# Appendix: Wind charge from specific defect resistivity

## Quantities and result

A metal carries a uniform field $\mathbf E$ and a current density $\mathbf j=\mathbf E/\rho$, where $\rho$ is its total resistivity. Its $n$ conduction electrons per volume are free, with mass $m$ and charge $-e$ ($e>0$), and move in a uniform neutralising background. Of the total resistivity, $\rho_d$ stems from $N_d$ identical defects per volume. Their specific resistivity is $r=\rho_d/N_d$.

The wind force $\mathbf F_w$ is the mean momentum per time that the electrons deliver by scattering from one defect. The wind charge $Z_w$ is defined by

$$\mathbf F_w = Z_w\, e\,\mathbf E .$$

The direct force of the field on the charge of the defect is counted separately. For a vacancy, $\mathbf F_w$ is the total momentum per time handed to the lattice by scattering from the vacancy. It is thus a sum over ions, and not the force on a single jumping atom. An atom that jumps into the vacancy along some direction moves the vacancy in the opposite direction, so the sign of $Z_w$ does not by itself give the direction of vacancy drift.

The result is

$$Z_w=-\frac{n}{N_d}\,\frac{\rho_d}{\rho}=-\frac{n\,r}{\rho}.$$

The minus sign means that $\mathbf F_w$ points along the electron flow, against $\mathbf E$.

## Route A: momentum balance of the electron gas

Let $\mathbf v$ be the mean drift velocity of the electrons, so that

$$\mathbf j=-ne\,\mathbf v .$$

The scatterers fall into two classes: the defects, and everything else. Each class exerts on the electrons a friction force per volume that is linear in the drift velocity,

$$\mathbf f_d=-\gamma_d\mathbf v,\qquad \mathbf f_0=-\gamma_0\mathbf v,$$

and neither coefficient depends on the presence of the other class.

**Step 1: steady state.** The field supplies momentum at the rate $-ne\mathbf E$ per volume. In a steady, uniform state the momentum of the gas is constant, hence

$$-ne\,\mathbf E-(\gamma_d+\gamma_0)\,\mathbf v=0 .$$

**Step 2: resistivity.** Inserting $\mathbf v=-\mathbf j/(ne)$ gives

$$\mathbf E=\frac{\gamma_d+\gamma_0}{n^2e^2}\,\mathbf j .$$

The resistivity is therefore a sum of two parts, and the part due to the defects is

$$\rho_d=\frac{\gamma_d}{n^2e^2}.$$

**Step 3: reaction on the defects.** By Newton's third law the electrons exert the force $+\gamma_d\mathbf v$ per volume at the defects. With the two preceding relations,

$$\gamma_d\mathbf v=n^2e^2\rho_d\left(-\frac{\mathbf j}{ne}\right)=-ne\,\rho_d\,\mathbf j .$$

**Step 4: force per defect.** The $N_d$ identical defects share this force equally on average. With $\mathbf j=\mathbf E/\rho$,

$$\mathbf F_w=-\frac{ne\rho_d}{N_d}\,\mathbf j=-\frac{n}{N_d}\frac{\rho_d}{\rho}\,e\mathbf E .$$

Comparison with the definition of $Z_w$ gives the stated result.

The sum over both classes provides a check. The total scattering force per volume is $(\gamma_d+\gamma_0)\mathbf v=-ne\mathbf E$. The field exerts $+ne\mathbf E$ on the neutralising background, so the net force on the lattice vanishes, as it must for a neutral metal in a steady state.

## Route B: scattering from one defect

This route computes the force from the collisions at a single defect and the resistivity from the Boltzmann equation. The momentum balance of the whole gas is not used.

The electrons have energy $\varepsilon=\hbar^2k^2/2m$ and velocity $\mathbf v_k=\hbar\mathbf k/m$. With both spins, the number of states per volume in $d^3k$ is $d^3k/4\pi^3$. A defect scatters elastically with differential cross-section $\sigma(\theta)$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf k'$. The transport cross-section is

$$\sigma_{tr}=2\pi\int_0^\pi \sigma(\theta)\,(1-\cos\theta)\sin\theta\,d\theta .$$

**Step 1: collision term.** Put $\mathbf E$ along $x$ and write the occupation as $f=f_0+g$, where $f_0(\varepsilon)$ is the Fermi function and $g$ is linear in $E$. Scattering out of $\mathbf k$ carries the factor $f(1-f')$ and scattering into it the factor $f'(1-f)$, with equal rates in both directions. Their difference is $f'-f$, so the defects contribute

$$C_d=N_d\,v_k\int\sigma(\theta)\,[g(\mathbf k')-g(\mathbf k)]\,d\Omega' .$$

Let $g=a(k)\cos\vartheta$, with $\vartheta$ the angle between $\mathbf k$ and the $x$ axis. In polar coordinates about $\mathbf k$,

$$\cos\vartheta'=\cos\vartheta\cos\theta+\sin\vartheta\sin\theta\cos\varphi .$$

The last term vanishes on integration over $\varphi$. What remains is

$$C_d=-\frac{g}{\tau_d},\qquad \frac1{\tau_d}=N_d\,v_k\,\sigma_{tr}.$$

The other scatterers are taken to relax $g$ at a rate $1/\tau_0$. The total rate is $1/\tau=1/\tau_d+1/\tau_0$.

**Step 2: occupation in the field.** The force on an electron is $-eE$, and $\partial f_0/\partial k_x=\hbar v_x f_0'(\varepsilon)$. The steady linear Boltzmann equation reads

$$-eE\,v_x f_0'=-\frac g\tau ,\qquad\text{so}\qquad g=eE\,\tau\,v_x f_0' .$$

This has the assumed angular form.

**Step 3: an integral.** Integration by parts over $k_x$ gives

$$\int\frac{d^3k}{4\pi^3}\,v_x^2f_0'=\int\frac{d^3k}{4\pi^3}\,\frac{v_x}{\hbar}\frac{\partial f_0}{\partial k_x}=-\frac1m\int\frac{d^3k}{4\pi^3}\,f_0=-\frac nm .$$

In the degenerate limit $f_0'=-\delta(\varepsilon-\varepsilon_F)$. Any further factor that depends on energy then leaves the integral with its value at the Fermi energy, where the speed is $v_F=\hbar k_F/m$ and $k_F=(3\pi^2n)^{1/3}$. From here on $\tau$, $\tau_d$ and $\sigma_{tr}$ denote these values.

**Step 4: resistivity.** The current density is

$$j=-e\int\frac{d^3k}{4\pi^3}\,v_x g=\frac{ne^2\tau}{m}\,E .$$

Hence

$$\rho=\frac{m}{ne^2\tau},\qquad \rho_d=\frac{m}{ne^2\tau_d}=\frac{m v_F N_d\,\sigma_{tr}}{ne^2}.$$

**Step 5: force on one defect.** A collision $\mathbf k\to\mathbf k'$ delivers the momentum $\hbar(\mathbf k-\mathbf k')$. Weighting it with the incident flux and the cross-section gives

$$F_w=\int\frac{d^3k}{4\pi^3}\,f\,v_k\int\sigma(\theta)\,\hbar(k_x-k_x')\,d\Omega' .$$

The Pauli factor $1-f'$ may be omitted: the term with $ff'$ changes sign when $\mathbf k$ and $\mathbf k'$ are exchanged on the same energy shell, and so integrates to zero. The inner integral is $\hbar k_x\sigma_{tr}$, by the angular average of Step 1. The isotropic part $f_0$ contributes nothing, which leaves

$$F_w=\int\frac{d^3k}{4\pi^3}\,g\,v_k\,m v_x\,\sigma_{tr}
=eE\,\tau\,m v_F\sigma_{tr}\left(-\frac nm\right)=-n\,v_F\tau\,\sigma_{tr}\,eE .$$

With the mean free path $\ell=v_F\tau$,

$$Z_w=-n\,\ell\,\sigma_{tr}.$$

**Step 6: elimination of the cross-section.** Since $v_F\sigma_{tr}=1/(N_d\tau_d)$ and $\tau/\tau_d=\rho_d/\rho$,

$$Z_w=-\frac n{N_d}\frac{\tau}{\tau_d}=-\frac{n}{N_d}\frac{\rho_d}{\rho}.$$

## What each route assumes

Both routes assume free electrons in a uniform background, a steady and uniform current, a response linear in the field, and identical defects.

| Point | Route A | Route B |
|---|---|---|
| Friction linear in drift | premise | follows from the linear Boltzmann equation |
| Additive resistivities | premise, through independent $\gamma_d$ and $\gamma_0$ | follows from additive collision rates |
| Scattering at a defect | any mechanism that gives the friction law | elastic, with a rate that depends on $\theta$ at fixed energy |
| Other scatterers | any mechanism that gives the friction law | relaxation of $g$ at the rate $1/\tau_0$ |
| Electron statistics | not used | degenerate Fermi gas |
| Interference between defects | may enter $\gamma_d$ | excluded |
| Source of the force | Newton's third law for the gas | momentum transfer summed over collisions |

Route A gives the average force over all defects. Route B gives the force on each defect and adds the link to its transport cross-section.

## Vacancies and quenched-in resistivity

Consider a model wiring metal with $z$ free electrons per lattice site and $N_s$ sites per volume. A quench adds a fraction $c$ of vacant sites. To lowest order in $c$ the electron density stays at $n=zN_s$, and the added vacancy density is $N_d=cN_s$.

Let $\rho_q$ and $\rho_a$ be the resistivities of the quenched and the annealed wire at the same low temperature. If the two states differ in their vacancy density alone, additivity gives

$$\rho_d=\rho_q-\rho_a,\qquad r=\frac{\rho_q-\rho_a}{cN_s}.$$

Let $\rho_T$ be the total resistivity at the service temperature. If $n$ and $r$ are the same there as in the cold wire, then

$$Z_w=-\frac{nr}{\rho_T}=-\frac zc\,\frac{\rho_q-\rho_a}{\rho_T}.$$

The site density cancels, and the vacancy density in service enters through $\rho_T$ alone. An assumed $c$ that is twice too large halves $|Z_w|$.

All inputs of the following example are assumed values of the model.

| Quantity | Assumed value |
|---|---|
| Electrons per site, $z$ | 3 |
| Site density, $N_s$ | 6 × 10²⁸ m⁻³ |
| Quenched-in vacancy fraction, $c$ | 10⁻⁴ |
| Quenched wire, cold, $\rho_q$ | 1.5 × 10⁻¹⁰ Ω m |
| Annealed wire, cold, $\rho_a$ | 5 × 10⁻¹¹ Ω m |
| Total resistivity in service, $\rho_T$ | 5 × 10⁻⁸ Ω m |
| Current density, $j$ | 10¹⁰ A/m² |

The quenched-in resistivity is 1.00 × 10⁻¹⁰ Ω m, and the wind charge in service is $Z_w=$ −60.

Route B supplies a second path to this number. The transport cross-section of a vacancy follows from $\sigma_{tr}=ne^2r/(\hbar k_F)$ and is 0.0418 nm². The mean free path in service follows from $\ell=\hbar k_F/(ne^2\rho_T)$ and is 7.97 nm. The product $-n\ell\sigma_{tr}$ gives −60, in agreement with the direct evaluation.

At fixed current density the field is $\rho j$, and the total resistivity cancels from the force:

$$F_w=Z_w\,e\rho j=-e\,n\,r\,j .$$

In the model its magnitude is 4.81 × 10⁻¹⁵ N per vacancy. In the cold quenched wire the wind charge is $-nr/\rho_q=$ −20000, larger in magnitude than in service, yet the same current density produces the same force. The wind charge thus scales as $1/\rho$, while the force per current density is fixed by $n$ and $r$.

The magnitude of the wind charge falls tenfold for each tenfold rise in the total resistivity $\rho$, from the cold quenched wire to service. It is plotted for assumed vacancy fractions $c$ of 5 × 10⁻⁵, 10⁻⁴ and 2 × 10⁻⁴, with $z=$ 3 and the quenched-in resistivity held at 1.00 × 10⁻¹⁰ Ω m. Each doubling of $c$ halves $|Z_w|$ at every $\rho$, so the lines are parallel.

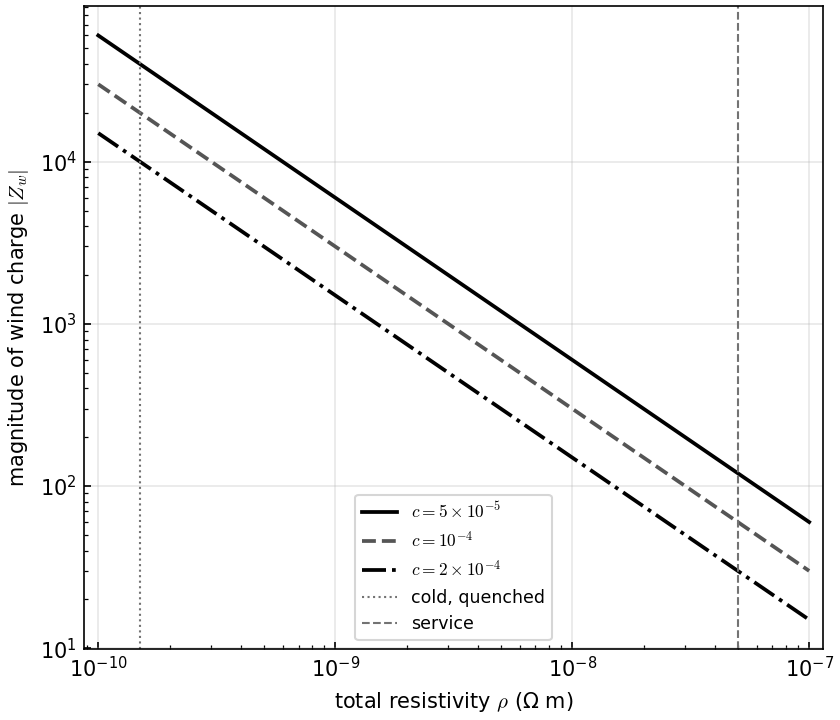

